## Flat-field power from two separated groups of one glass

Two thin groups have powers $+P$ and $-P$, with $P>0$, and consist of glass of the same index $n$. They stand in air of index 1 at separation $d>0$. Their Petzval sum vanishes, and their net power is

$$\Phi=P^2d$$

in either order. The conventions are these: light travels to the right, a paraxial ray has height $h$ and slope $u$, a thin group of power $P_i$ changes the slope by $-P_ih$, and the focal length is $f=1/\Phi$. Back focal distances refer to an object at infinity and are positive to the right of the second group.

### Dimensional analysis

The power $P$ is an inverse length and $d$ is a length, so the one dimensionless product of the two is $\delta=Pd$. At given $P$ the ray equations do not contain $n$. Hence

$$\Phi=P\,F(\delta).$$

Two arguments fix the form of $F$.

1. The gap is crossed once, so $\Phi$ is at most linear in $d$, and $F=c_0+c_1\delta$.
2. Reversing a system with air on both sides leaves its power unchanged. Here reversal amounts to $P\to-P$, so $F$ is odd and $c_0=0$.

A ray trace gives $c_1$. A ray parallel to the axis enters at height $h_1$. With the positive group first, it reaches the second group at $h_2=h_1(1-\delta)$. With the negative group first, $h_2=h_1(1+\delta)$. The net power is the height-weighted sum $\Phi=P_1+(h_2/h_1)P_2$:

$$P-(1-\delta)P=\delta P,\qquad -P+(1+\delta)P=\delta P .$$

Thus $c_1=1$.

The Petzval sum carries no height weights. A surface of curvature $c$ between indices $n_a$ and $n_b$ contributes $(n_b-n_a)c/(n_an_b)$, so a thin group in air contributes $P_i/n$, and the pair gives $S=P/n-P/n=0$. For $\delta<1$ the beam is wider at the positive group than at the negative one in both orders. This is the principle of the bulge-and-waist lens: the positive power sits in the bulge and the negative power in the waist, which lowers the weight of the negative power in $\Phi$ but not in $S$.

### Small and large separation

The back focal distance is $b=(h_2/h_1)/\Phi$. With the upper sign for the positive group first,

$$b_\pm=\frac{1\mp\delta}{P\delta}=\frac1P\left(\frac1\delta\mp1\right).$$

- For $\delta\ll1$, both orders give $b\approx 1/(P\delta)=f$. The leading correction is $\mp1/P$.
- For $\delta\gg1$, $b_\pm\to\mp1/P$. The leading correction is $1/(P\delta)$.
- The two terms are equal in size at $\delta=1$. With the positive group first, the focus then lies on the second group. Beyond this point the beam focuses inside the gap and the final image is virtual, although $\Phi$ stays positive. With the negative group first, the image is real for every $\delta$.

Separation $\delta=Pd$ is varied at fixed group power $P$, and the back focal distances $b_\pm$ and the focal length $f$ are plotted in units of $1/P$. Towards small $\delta$ both back focal distances rise with $f$, one staying $1/P$ below it and the other $1/P$ above; towards large $\delta$ they level off at $\mp1/P$. Only the curve for the positive group first changes sign, at $\delta=1$.

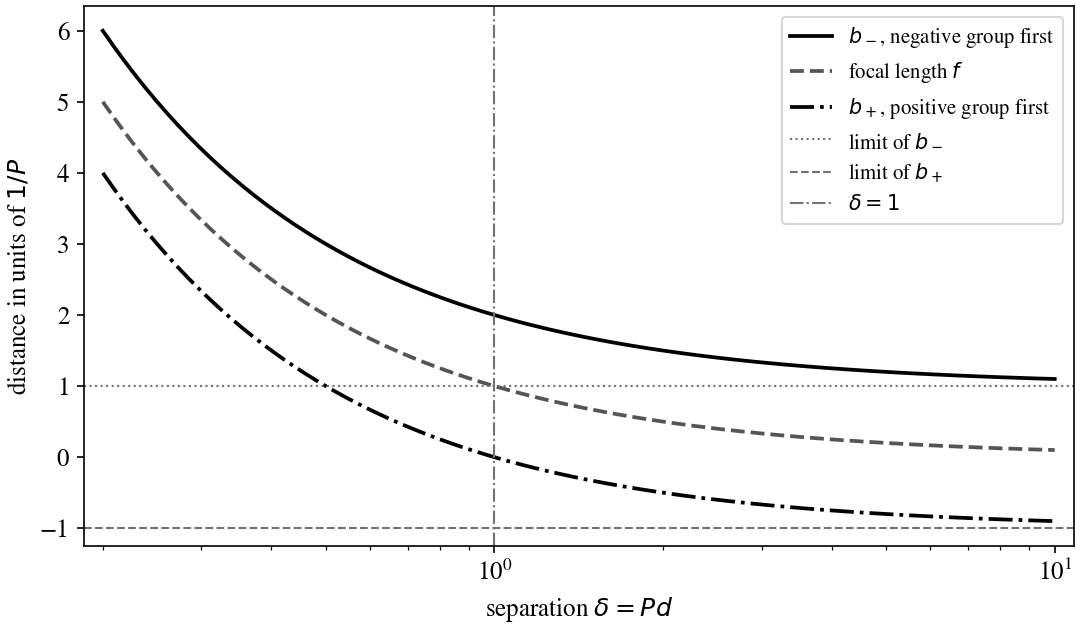

At fixed net power, $P=\Phi/\delta$ and $d=f\delta^2$. A short gap therefore demands strong groups, $P=\sqrt{\Phi/d}$. The distance from the first group to the focus is

$$L_\pm=d+b_\pm=f\,(1\mp\delta+\delta^2).$$

With the positive group first, $L$ has its minimum $3f/4$ at $\delta=1/2$ and returns to $f$ at $\delta=1$. With the negative group first, $L$ exceeds $f$ for every $\delta>0$.

### Unequal powers

Let the groups have powers $P(1+\varepsilon/2)$ and $-P(1-\varepsilon/2)$, with $|\varepsilon|<2$. Then

$$S=\frac{\varepsilon P}{n},\qquad \Phi=P\left[\varepsilon+\delta\left(1-\frac{\varepsilon^2}{4}\right)\right].$$

The first term of $\Phi$ is power that must be paid for in Petzval sum. The second is supplied by separation. For small mismatch, $\Phi=P^2d\,(1+\varepsilon/\delta-\varepsilon^2/4)$, with leading correction $\varepsilon/\delta$. For small separation at fixed $\varepsilon\neq0$, $\Phi\to\varepsilon P$, with correction $P\delta(1-\varepsilon^2/4)$. The two terms have equal size at $|\varepsilon|=\varepsilon_c$, where

$$\varepsilon_c=\frac{2\left(\sqrt{1+\delta^2}-1\right)}{\delta}
=\begin{cases}\delta-\delta^3/4+\dots,&\delta\ll1\\ 2-2/\delta+\dots,&\delta\gg1.\end{cases}$$

At $\varepsilon=+\varepsilon_c$ they add equally. At $\varepsilon=-\varepsilon_c$ they cancel and the pair is afocal.

### Field size and wavelength

By Petzval's theorem, an image free of third-order astigmatism lies on a surface of curvature magnitude $|S|$. At image height $y$ its leading sag is $y^2|S|/2$. A defocus $\Delta z$ produces the path difference $\Delta z(1-\cos\theta)$ at the aperture edge, where $\sin\theta=A$ is the numerical aperture. For small $A$ this is $A^2\Delta z/2$. Allowing a quarter wave sets the tolerance

$$\Delta z=\frac{\lambda}{2A^2}.$$

A single thin lens of power $\Phi$ has $S=\Phi/n$. Its sag meets the tolerance up to the power

$$\Phi_t=\frac{n\lambda}{A^2y^2}.$$

The balanced pair exceeds this power once $d>d_t=\Phi_t/P^2$, still with $S=0$. The same tolerance limits the mismatch of a pair to $|\varepsilon|\le\varepsilon_t=\Phi_t/P$.

### A common change of index

Let $n$ change by $\Delta n$ in both groups while the shapes and $d$ stay fixed. Since $P\propto n-1$, the Petzval sum remains zero, but $\Phi\propto(n-1)^2$. Differentiating $b_\pm$ gives, to first order,

$$\Delta b_\pm=-(2\mp\delta)\,f\,\frac{\Delta n}{n-1}.$$

A single thin lens of equal focal length has the factor 1 in place of $2\mp\delta$. For $\delta\ll1$ the pair is twice as sensitive, with leading correction $\mp\delta$. With the positive group first, the sensitivities become equal at $\delta=1$.

### Numbers for all-silica groups at 193 nm

The model takes an assumed index $n=$ 1.56 for the silica of both groups. The group focal length is $1/P=$ 200 mm, the image height is $y=$ 13 mm, and the numerical aperture is $A=$ 0.05. The separation is varied:

| $d$ (mm) | $\delta$ | $f$ (mm) | $b_+$ (mm) | $b_-$ (mm) | $L_+$ (mm) |
|---|---|---|---|---|---|
| 20 | 0.100 | 2000 | 1800 | 2200 | 1820 |
| 50 | 0.250 | 800 | 600 | 1000 | 650 |
| 100 | 0.500 | 400 | 200 | 600 | 300 |
| 300 | 1.50 | 133 | −66.7 | 333 | 233 |

The third row has the minimum ratio $L_+/f=3/4$. In the last row the positive-first image is virtual.

Take the second row as the working case.

- **Field.** The focus tolerance is 38.6 µm. A single lens of the same power has a Petzval sag of 67.7 µm, which exceeds the tolerance, while the balanced pair has none. The crossover separation is $d_t=$ 28.5 mm, below the chosen $d$.
- **Mismatch.** The field tolerance gives $\varepsilon_t=$ 0.143, below the power crossover $\varepsilon_c=$ 0.246. At $\varepsilon=+\varepsilon_t$ the focal length is 511 mm, and at $\varepsilon=-\varepsilon_t$ it is 1883 mm. A mismatch that the field tolerates thus still shifts the focal length strongly, because $\varepsilon$ enters the power as $\varepsilon/\delta$.
- **Index.** A focus shift equal to the tolerance corresponds to $|\Delta n|=$ 1.54 × 10⁻⁵ with the positive group first and 1.20 × 10⁻⁵ with the negative group first.

These values belong to the model with thin groups, paraxial rays, third-order field curvature and the assumed index.